# Exponential strain relaxation with a fixed population of threading arms

I want the plastic strain of a compressed epitaxial layer as a function of annealing time, at fixed thickness and with a fixed number of gliding dislocations. A *threading arm* is the part of a dislocation that runs from the interface to the free surface. Its foot joins a *misfit segment* lying in the interface, and the arm lengthens that segment as it glides. I need three relations: between misfit line length and plastic strain, between plastic strain and the force on an arm, and between that force and the arm's velocity. Together they close into one differential equation.

## 1. Premises and conventions

1. **Layer.** A flat (001) layer of a cubic crystal, of thickness $h$, lies on a substrate so thick that the substrate keeps its own lattice parameter. The layer is laterally unbounded and its top surface is free of traction. The misfit $\varepsilon_m>0$ is the magnitude of the in-plane compression that makes the layer match the substrate. Strains are small. The thickness, the misfit and the temperature $T$ are constant during the anneal.

2. **Elasticity.** Layer and substrate are linear and isotropic, with the same constants $C_{11}$ and $C_{12}$. The shear modulus is then $\mu=(C_{11}-C_{12})/2$ and Poisson's ratio is $\nu=C_{12}/(C_{11}+C_{12})$.

3. **Slip.** Dislocations glide on $\{111\}$ planes, with Burgers vectors of length $b$ along the $\langle110\rangle$ directions that are inclined to the interface. Four planes with two such directions each make eight slip systems. The misfit segments are straight and lie where the glide planes cut the interface.

4. **Population.** There are $N$ mobile arms per unit area of interface, spread uniformly and shared equally among the eight systems. No arm is created, annihilated or blocked. Every moving end counts once, so a half-loop contributes two arms and a dislocation bent over from the substrate contributes one.

5. **Mean field.** An arm feels the other dislocations through the average stress in the layer and in no other way. Each unit length of misfit segment costs an energy $E_d$ that is independent of how many segments are present. I assign no energy to the step left on the surface.

6. **Linear drag.** An arm is straight, lies in its glide plane at right angles to its misfit segment, and translates rigidly. Its velocity is $v=m\,\tau_{\rm eff}$, where $\tau_{\rm eff}$ is the net force per unit arm length divided by $b$. The coefficient is $m=m_0\exp(-Q/k_BT)$, with a constant prefactor $m_0$ and activation energy $Q$.

7. **Initial state.** At $t=0$ the misfit segments have zero length, and the layer is thick enough for the net force on an arm to be positive.

I take the axes $x_1$ along $[110]$, $x_2$ along $[\bar110]$ and $x_3$ along the outward normal $[001]$. Tensile stress and strain are positive. The plastic strain $\varepsilon_p$ is counted as positive when it relieves the compression. Three acute angles describe a dislocation:

- $\alpha$, between the glide plane and the interface;
- $\beta$, between the Burgers vector and the misfit segment;
- $\lambda$, between the Burgers vector and the direction in the interface that is perpendicular to the misfit segment.

## 2. The slip systems

Let $\mathbf n$ be the unit normal of a glide plane. Let $\mathbf s$ be the slip vector, the displacement of the material on the side to which $\mathbf n$ points relative to the material on the other side. It equals the Burgers vector up to a sign, and I choose the sense that shortens the layer in its plane.

The plane $(111)$ with slip along $[\bar101]$ has, in my axes, $\mathbf n=(\sqrt{2/3},\,0,\,1/\sqrt3)$ and $\mathbf s=b\,(-1/2,\,1/2,\,1/\sqrt2)$. Since $n_2=0$, this plane cuts the interface along $x_2$. From the components I read off

$$\cos\alpha=\frac1{\sqrt3},\qquad \sin\alpha=\sqrt{\frac23},\qquad \cos\beta=\cos\lambda=\frac12 . \tag{1}$$

Reflecting $x_1$, $x_2$ or both gives the four systems whose segments run along $x_2$:

$$\mathbf n=(\eta\sin\alpha,\;0,\;\cos\alpha),\qquad \mathbf s=b\,(-\eta\cos\lambda,\;\zeta\cos\beta,\;\cos\lambda\tan\alpha), \tag{2}$$

with $\eta=\pm1$ and $\zeta=\pm1$. In each of them $\mathbf n\cdot\mathbf s=b(-\sin\alpha\cos\lambda+\cos\lambda\sin\alpha)=0$, so the slip lies in the plane, as glide requires. The other four systems follow from these by a quarter turn about $x_3$, and their segments run along $x_1$.

## 3. Plastic strain from misfit line length

A displacement jump $\mathbf s$ across a plane adds to the displacement gradient a delta function on that plane, of strength $s_in_j$. Slip over an area $A$ inside a volume $V$ therefore adds $s_in_jA/V$ to the volume average of the plastic distortion, which I call $D_{ij}$.

The glide plane has the width $h/\sin\alpha$ between interface and surface. An arm that has laid down a segment of length $L$ has thus swept the area $A=Lh/\sin\alpha$. For a piece of layer with interface area $A_0$ the volume is $V=A_0h$, and this arm contributes

$$\Delta D_{ij}=\frac{L}{A_0}\,\frac{s_in_j}{\sin\alpha}. \tag{3}$$

The thickness has cancelled. Let $\rho$ be the total length of misfit segments per unit interface area, both directions included. I take $\rho$ to be shared equally among the eight systems. This is true at $t=0$, and Section 4 shows that it stays true.

Now I average $s_in_j$ over the four systems (2). The elements with $j=2$ vanish because $n_2=0$. The remaining off-diagonal elements are odd in $\eta$ or in $\zeta$ and cancel. The element $s_1n_1$ is $-b\cos\lambda\sin\alpha$, and $s_3n_3$ is $+b\cos\lambda\sin\alpha$. These four systems hold the line length $\rho/2$ per unit area, so by (3) they contribute $\tfrac12\rho\,b\cos\lambda\;{\rm diag}(-1,0,1)$. The rotated four contribute $\tfrac12\rho\,b\cos\lambda\;{\rm diag}(0,-1,1)$. The sum is

$$D=\tfrac12\,\rho\,b\cos\lambda\;{\rm diag}(-1,-1,2).$$

This tensor is symmetric, so the layer acquires no net rotation, and it is traceless, so the slip conserves volume. Its in-plane part is an equal shortening in both directions, of magnitude

$$\varepsilon_p=\tfrac12\,\rho\,b\cos\lambda . \tag{4}$$

The factor $\tfrac12$ arises because a segment relieves the normal strain across its line and not along it, so each in-plane direction is served by half of the line length. If $d$ is the mean spacing of parallel segments, each family has the length $1/d$ per unit area. Then $\rho=2/d$ and $\varepsilon_p=b\cos\lambda/d$.

In a time $dt$ each arm adds the length $v\,dt$ to its segment, so $d\rho/dt=Nv$. Differentiating (4) gives Orowan's relation in the form that belongs to this geometry:

$$\frac{d\varepsilon_p}{dt}=\tfrac12\,N\,b\cos\lambda\;v . \tag{5}$$

## 4. Stress in the layer

The substrate imposes an in-plane shortening $\varepsilon_m$. Slip supplies the part $\varepsilon_p$, and the rest is elastic. The average elastic strains in the plane are therefore

$$e_{11}=e_{22}=-(\varepsilon_m-\varepsilon_p).$$

The free surface requires $\sigma_{33}=C_{11}e_{33}+2C_{12}e_{11}=0$, which fixes $e_{33}=-2(C_{12}/C_{11})\,e_{11}$. I insert this in Hooke's law, $\sigma_{11}=(C_{11}+C_{12})\,e_{11}+C_{12}e_{33}$, and obtain

$$\sigma_{11}=\sigma_{22}=-Y(\varepsilon_m-\varepsilon_p),\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{2\mu(1+\nu)}{1-\nu}. \tag{6}$$

Here $Y$ is the biaxial modulus. Its last form follows from $2\mu=C_{11}-C_{12}$ and $(1+\nu)/(1-\nu)=(C_{11}+2C_{12})/C_{11}$.

The shear stress resolved on a slip system is $\tau=s_i\sigma_{ij}n_j/b$, summed over repeated indices. For the systems (2) the one nonzero term is $s_1\sigma_{11}n_1/b$, so

$$\tau=Y(\varepsilon_m-\varepsilon_p)\cos\lambda\,\sin\alpha . \tag{7}$$

The signs $\eta$ and $\zeta$ have dropped out, and the stress (6) is unchanged by a quarter turn about $x_3$. All eight systems therefore carry the same $\tau$. They also have the same angles, and so the same line energy and drag. Their arms move at one common speed, and equal numbers of arms lay down equal lengths. The equal sharing used in Section 3 is thus preserved in time.

## 5. Force on an arm and the excess strain

Let an arm advance by $dL$. It sweeps the area $h\,dL/\sin\alpha$, on which the average stress does the work $\tau b\,h\,dL/\sin\alpha$. It also creates a length $dL$ of misfit segment, at the cost $E_d\,dL$. The net work per unit advance is the force on the whole arm, and with (7) it is

$$G=\frac{\tau bh}{\sin\alpha}-E_d=Ybh\cos\lambda\,(\varepsilon_m-\varepsilon_p)-E_d . \tag{8}$$

For $E_d$ I adopt the energy of a straight Volterra dislocation in an isotropic medium, cut off at an outer radius $h$ and an inner radius $r_c<h$. The choice of $r_c$ absorbs the energy of the core. The screw component of the Burgers vector is $b\cos\beta$ and the edge component is $b\sin\beta$. On the glide plane, at a distance $r$ from the line, they produce the shear stresses $\mu b\cos\beta/(2\pi r)$ and $\mu b\sin\beta/[2\pi(1-\nu)r]$, each along its own component. In a linear medium the work of building up the slip is half the product of the final stress and the slip, so

$$E_d=\frac12\int_{r_c}^{h}\frac{\mu b^2}{2\pi r}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)dr=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\,\ln\frac{h}{r_c}. \tag{9}$$

I define $\varepsilon_c$ as the magnitude of elastic strain at which the two terms of (8) balance. With $Y$ from (6),

$$\varepsilon_c=\frac{E_d}{Ybh\cos\lambda}=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,h\cos\lambda}\,\ln\frac{h}{r_c}. \tag{10}$$

The force then takes the form

$$G=Ybh\cos\lambda\,(a-\varepsilon_p),\qquad a\equiv\varepsilon_m-\varepsilon_c . \tag{11}$$

The quantity $a$ is the **initial excess strain**, and $a-\varepsilon_p$ is the excess strain that remains at a later time. Because $h$ is fixed and $E_d$ is independent of $\rho$, both $\varepsilon_c$ and $a$ are constants. The condition $a=0$ is the Matthews–Blakeslee force balance that defines the critical thickness, and premise 7 amounts to $a>0$.

## 6. Velocity of an arm

By premise 6 the arm has the length $h/\sin\alpha$. Dividing $G$ by this length and by $b$ gives

$$\tau_{\rm eff}=\frac{G\sin\alpha}{bh}=Y\cos\lambda\,\sin\alpha\,(a-\varepsilon_p).$$

The drag law turns this into

$$v=M\,(a-\varepsilon_p),\qquad M=m\,Y\cos\lambda\,\sin\alpha . \tag{12}$$

The mobility $M$ is a velocity per unit excess strain. With the angles (1) it equals $mY/\sqrt6$. It is constant during the anneal because $T$ is constant. It does not contain $h$, since the force per unit excess strain and the length of the arm are both proportional to $h$.

## 7. The rate equation and its solution

Substituting (12) in (5) closes the system:

$$\frac{d\varepsilon_p}{dt}=\tfrac12\,NMb\cos\lambda\,(a-\varepsilon_p). \tag{13}$$

By premise 4 the number $N$ is constant, so the whole coefficient of $a-\varepsilon_p$ is a constant rate, which I call $1/t_0$. Write $w=a-\varepsilon_p$. Since $a$ is constant, (13) becomes $dw/dt=-w/t_0$. Multiplying by the integrating factor $e^{t/t_0}$ gives

$$\frac{d}{dt}\left(w\,e^{t/t_0}\right)=e^{t/t_0}\left(\frac{dw}{dt}+\frac{w}{t_0}\right)=0 .$$

Any solution therefore keeps $w\,e^{t/t_0}$ at its initial value, which by premise 7 is $a$. The unique solution is

$$\boxed{\;\varepsilon_p(t)=a\left[1-e^{-t/t_0}\right],\qquad t_0=\frac{2}{NMb\cos\lambda}\;} \tag{14}$$

It holds under premises 1 to 7. The product $NMb$ has the dimension of (1/area) × (length/time) × length, so $t_0$ is a time. The remaining excess $w=a\,e^{-t/t_0}$ is positive at every finite time. The force (11) thus keeps its sign, and no arm reverses.

## 8. Consequences

**Time scale.** With (1) and (12),

$$t_0=\frac{4}{NMb}=\frac{4\sqrt6}{N\,m_0\,Y\,b}\,\exp\frac{Q}{k_BT}. \tag{15}$$

Neither $h$ nor $\varepsilon_m$ appears. At given $N$, $m$, $Y$ and $b$, thickness and misfit set the amplitude of the relaxation and leave its time constant unchanged. Doubling $N$ halves $t_0$ and leaves the amplitude unchanged. The plastic strain starts with the slope $a/t_0$, reaches half of $a$ at $t_0\ln2$, and reaches nine tenths of $a$ at $t_0\ln10$.

**Final state.** As $t\to\infty$, $\varepsilon_p$ tends to $a$, and the magnitude of the elastic strain tends to $\varepsilon_m-a=\varepsilon_c$. The relieved fraction of the misfit tends to $a/\varepsilon_m=1-\varepsilon_c/\varepsilon_m$, which is less than one. The spacing of the segments tends to $d_\infty=b\cos\lambda/a$.

**Distance run by an arm.** From (12) and (14), the velocity is $v=v_0\,e^{-t/t_0}$ with $v_0=Ma$. Integrating it gives the length of segment that one arm has laid down:

$$\ell(t)=\ell_\infty\left[1-e^{-t/t_0}\right],\qquad \ell_\infty=Ma\,t_0=\frac{2a}{Nb\cos\lambda}. \tag{16}$$

The mobility cancels from $\ell_\infty$. This agrees with (4), because the final line length per unit area, $N\ell_\infty=2a/(b\cos\lambda)$, is fixed by the strain to be relieved.

**Energy balance.** I check the factor 2 in $t_0$ against the energy. The average elastic energy density is $\tfrac12(\sigma_{11}e_{11}+\sigma_{22}e_{22})=Y(\varepsilon_m-\varepsilon_p)^2$. By (4) and (10) the segments hold the energy $\rho E_d=2Yh\,\varepsilon_c\varepsilon_p$ per unit area. The total per unit area is

$$U=Yh\left[(\varepsilon_m-\varepsilon_p)^2+2\varepsilon_c\varepsilon_p\right]=Yh\left[(a-\varepsilon_p)^2+\varepsilon_m^2-a^2\right]. \tag{17}$$

Differentiating with the help of (4) gives $-dU/d\rho=Ybh\cos\lambda\,(a-\varepsilon_p)$, which is the force (11). The minimum of $U$ lies at $\varepsilon_p=a$, lower than the initial value by $Yha^2$. The power dissipated by drag per unit area is $NGv$, and its time integral is

$$\int_0^\infty NGv\,dt=NMYbh\cos\lambda\;a^2\int_0^\infty e^{-2t/t_0}\,dt=Yha^2\;\frac{NMb\cos\lambda\;t_0}{2}. \tag{18}$$

With $t_0$ from (14) the last factor is one, so the energy dissipated equals the energy released.

**What a constant population demands of a finite specimen.** Take a square of side $W$ with edges along $x_1$ and $x_2$, and let an arm be lost when it reaches an edge. For uniformly placed arms, the run available before the edge is distributed uniformly between zero and $W$. If every arm runs a distance $\ell<W$, the fraction $\ell/W$ reaches an edge. Using premise 4 for such a specimen therefore requires $\ell(t)\ll W$.

The mean available run is $W/2$. If no new arms appear, the line length per unit area cannot exceed $NW/2$, where $N$ is now the initial population. By (4), the plastic strain averaged over the specimen and over the two in-plane directions obeys

$$\bar\varepsilon_p\le\frac{NWb\cos\lambda}{4}=a\,\frac{W}{2\ell_\infty}, \tag{19}$$

whatever the velocity law. A necessary condition for this average to reach $a$ is thus $N\ge4a/(Wb\cos\lambda)$.

## 9. Numerical illustration: Si$_{0.8}$Ge$_{0.2}$ on Si

I take a model of a Si$_{0.8}$Ge$_{0.2}$ layer on Si(001), with $N$ = 10⁴ cm$^{-2}$ and $h$ = 100 nm, annealed at 650 °C, so that $T$ = 923 K.

For the elastic constants I use the compiled values for Si, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated). I assume that they hold for both layer and substrate at the annealing temperature, in the isotropic form of premise 2. The remaining parameters are assumed values of the model:

- misfit $\varepsilon_m$ = 0.008;
- Burgers vector length $b$ = 0.4 nm;
- inner cutoff $r_c$ = 0.4 nm;
- prefactor $m_0$ = 10⁻³ m s$^{-1}$ Pa$^{-1}$;
- activation energy $Q$ = 2 eV.

All the results below are those of this model.

**Excess strain.** The elastic constants give $\mu$ = 50.9 GPa, $\nu$ = 0.279 and $Y$ = 180 GPa. By (6) the initial compressive stress has the magnitude 1.44 GPa. Equation (9) gives $E_d$ = 28.8 eV/nm, and (10) gives $\varepsilon_c$ = 0.00128. The initial excess strain is $a$ = 0.00672. It is positive, as premise 7 requires.

**Mobility and time constant.** At the annealing temperature $m$ = 1.21 × 10⁻¹⁴ m s$^{-1}$ Pa$^{-1}$, and (12) gives $M$ = 8.87 × 10⁻⁴ m/s. The arms start under an effective stress of 0.494 GPa, with the velocity $v_0$ = 5.96 × 10⁻⁶ m/s. Equation (14) gives

$t_0$ = 1.13 × 10⁵ s, or 31.3 hours.

Half of the excess strain is relieved after 21.7 hours and nine tenths after 72.1 hours. For the laterally unbounded layer, (12), (14), (16) and $d=b\cos\lambda/\varepsilon_p$ give the following course.

| $t$ (hours) | $\varepsilon_p$ | $\varepsilon_p/a$ | $v$ (m/s) | $\ell$ (mm) | $d$ (nm) |
|---|---|---|---|---|---|
| 1 | 2.11 × 10⁻⁴ | 0.0314 | 5.78 × 10⁻⁶ | 21.1 | 947 |
| 10 | 0.00184 | 0.273 | 4.33 × 10⁻⁶ | 184 | 109 |
| 31.3 ($t_0$) | 0.00425 | 0.632 | 2.19 × 10⁻⁶ | 425 | 47.1 |
| 93.9 ($3t_0$) | 0.00639 | 0.950 | 2.97 × 10⁻⁷ | 639 | 31.3 |
| $\infty$ | 0.00672 | 1 | 0 | 672 | 29.8 |

In the final state 84.0 % of the misfit has been relieved, and by (18) the drag has dissipated 0.814 J/m$^2$.

Do more arms relieve more of the misfit in the end, or only relieve it sooner? The plot shows the plastic strain (14) of the unbounded layer against time, at $h$ = 100 nm and 650 °C, for $N$ = 10⁴ cm$^{-2}$ and for half and twice that population. Each doubling of $N$ halves the time needed to reach a given strain, but all three curves tend to the same plateau $a$ = 0.672 %, which lies below the misfit by $\varepsilon_c$ = 0.128 %.

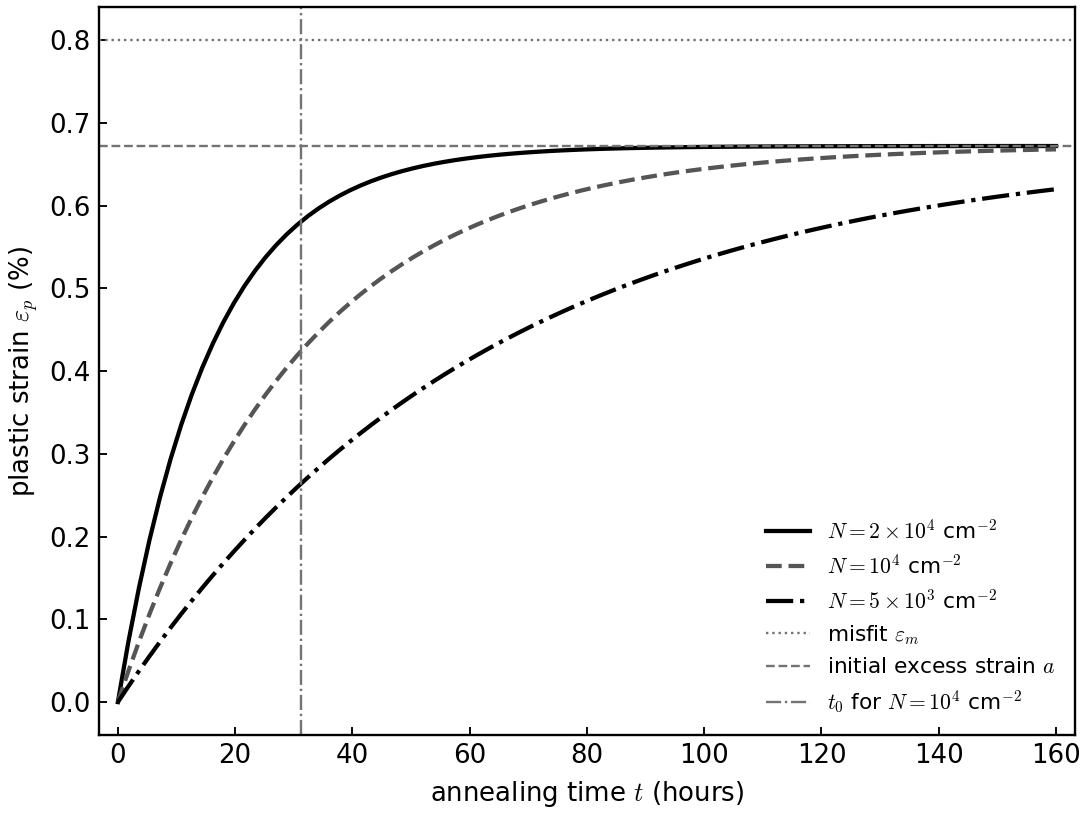

**A finite specimen.** For a square of side $W$ = 200 mm, the run after one hour corresponds to $\ell/W$ = 0.106, while the full run $\ell_\infty$ = 672 mm is longer than the side. By (19) the given population can supply on this square an average plastic strain of at most 0.00100, which is 14.9 % of $a$. Reaching $a$ there would take at least 6.72 × 10⁴ arms per cm$^2$, more than are present. The plateau $\varepsilon_p=a$ in the table therefore belongs to the unbounded layer, in which a one-hour anneal at 650 °C relieves 3.14 % of the excess strain, or 2.64 % of the misfit.